\section*{Limits and scaling of a binary reflection grating}

A plane wave of wavelength $\lambda$ falls normally from vacuum on a relief of pitch $p\gg\lambda$, with ridges of height $h$ and width $fp$. We adopt the scalar thin-screen model: each point reflects with amplitude $r$, where $|r|^2=R$, times a phase set by its height. The time dependence is $e^{-i\omega t}$.

\emph{Predict: which dimensionless groups enter?}

Besides $f$ and $R$, three lengths give two ratios, $\theta=2\pi h/\lambda$ and $\epsilon=\lambda/p$. A ridge, centred at $x=0$, shortens the round trip by $2h$ and multiplies $r$ by $e^{-2i\theta}$. The reflected field has Fourier coefficients
\begin{equation}
c_m=r\delta_{m0}+\frac{r(e^{-2i\theta}-1)}{p}\int_{-fp/2}^{fp/2}e^{-2\pi imx/p}\,dx .
\end{equation}
The scalar efficiencies, defined as $\eta_m=|c_m|^2$, are
\begin{equation}
\eta_0=R\,[1-4f(1-f)\sin^2\theta],
\end{equation}
\begin{equation}
\eta_m=\frac{4R}{(\pi m)^2}\sin^2(\pi mf)\sin^2\theta\qquad(m\ne0).
\end{equation}
The pitch drops out, and Parseval's theorem gives $\sum_m\eta_m=R$.

\subsection*{Depth}

\emph{Predict: what does doubling a shallow depth do?}

It quadruples $\eta_1$ to leading order:
\begin{equation}
\sin^2\theta=\theta^2\left[1-\theta^2/3+O(\theta^4)\right].
\end{equation}
The asymptote $\theta^2$ meets the ceiling 1 at the crossover $h=\lambda/2\pi$. Near the first maximum, $h=\lambda/4$, setting $\theta=\pi/2+\delta$ gives $\sin^2\theta=1-\delta^2+O(\delta^4)$.

\emph{Predict: is there a deep limit?}

At one wavelength the efficiencies keep oscillating. Averaging over a Gaussian wavenumber spectrum of relative rms width $s\ll1$, with constant $R$ and with $\theta$ taken at its centre, gives
\begin{equation}
\langle\sin^2\theta\rangle=\tfrac12\left[1-e^{-2s^2\theta^2}\cos2\theta\right].
\end{equation}
The limit is $1/2$; the oscillation falls to $1/e$ at $h_s=\lambda/(2\sqrt2\,\pi s)$.

\subsection*{Duty cycle}

\emph{Predict: how does a narrow ridge share the diffracted light?}

Equally among low nonzero orders, since for $|m|f\ll1$
\begin{equation}
\eta_m=4Rf^2\sin^2\theta\left[1-(\pi mf)^2/3+\dots\right].
\end{equation}
This plateau meets the envelope $4R\sin^2\theta/(\pi m)^2$ at $|m|f=1/\pi$. Narrow grooves follow from the symmetry $f\to1-f$. At $f=1/2+u$, $\sin^2\pi f=1-\pi^2u^2+O(u^4)$. Hence $\eta_1$ peaks at $4R/\pi^2$ for $f=1/2$, $h=\lambda/4$, where $\eta_0=0$.

\subsection*{Pitch}

\emph{Predict: where does $\epsilon$ return?}

Order $m$ leaves at angle $\beta_m$ with $\sin\beta_m=m\epsilon$, so the first orders stop propagating at $\epsilon=1$. Let $M$ be the highest propagating order. For $f=1/2$ and large even $M$, Euler--Maclaurin summation over the odd orders gives the weight assigned to nonpropagating orders:
\begin{equation}
T=\sum_{|m|>M}\eta_m=\frac{4R\sin^2\theta}{\pi^2M}\left[1-\frac{1}{3M^2}+\dots\right].
\end{equation}
It vanishes in proportion to $\epsilon$ at wide pitch. The screen also omits the phase difference between orders 0 and 1 over a height $h$,
\begin{equation}
\Delta=\theta\left(1-\sqrt{1-\epsilon^2}\right)=\frac{\theta\epsilon^2}{2}\left[1+\frac{\epsilon^2}{4}+\dots\right],
\end{equation}
which reaches one radian near $h_p=p^2/(\pi\lambda)$.

\subsection*{An alignment mark}

Model an aluminium-coated mark read at 850 nm with the assumed values $R=0.9$, $f=0.5$, $h=80$ nm, $p=16$ $\mu$m and $s=0.01$.

\emph{Predict: is this mark shallow?}

It lies below the crossover of 135 nm, with $\theta=0.591$. At the central wavelength the model gives $\eta_0=0.620$ and $\eta_1=0.113$. The quadratic asymptote gives $\eta_1\approx0.128$, and its first correction brings this to 0.113. Deepening the mark to 212.5 nm would yield 0.365.

\emph{Predict: up to what depth do the shallow forms hold?} The plot compares $\eta_1$ with its quadratic asymptote and the corrected form as $h$ varies at fixed $\lambda=850$ nm, $R=0.9$ and $f=0.5$. The asymptote already runs high at the mark's 80 nm and meets the ceiling $4R/\pi^2$ at $h=135$ nm, where $\eta_1$ has reached only 71\% of it; the corrected form stays close up to about this crossover, then falls away while $\eta_1$ climbs to its maximum at $h=\lambda/4$.

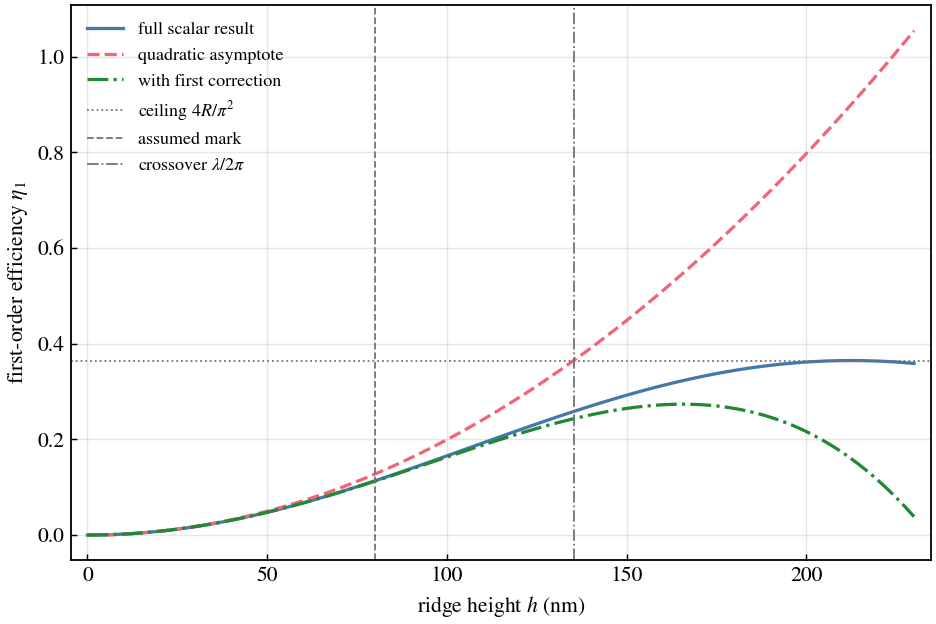

At the assumed depth, $M=18$, $T=0.629$\% of the incident power, and $\Delta=0.835$ mrad. Both deep crossovers, $h_s=9.57$ $\mu$m and $h_p=95.9$ $\mu$m, exceed that depth more than a hundredfold.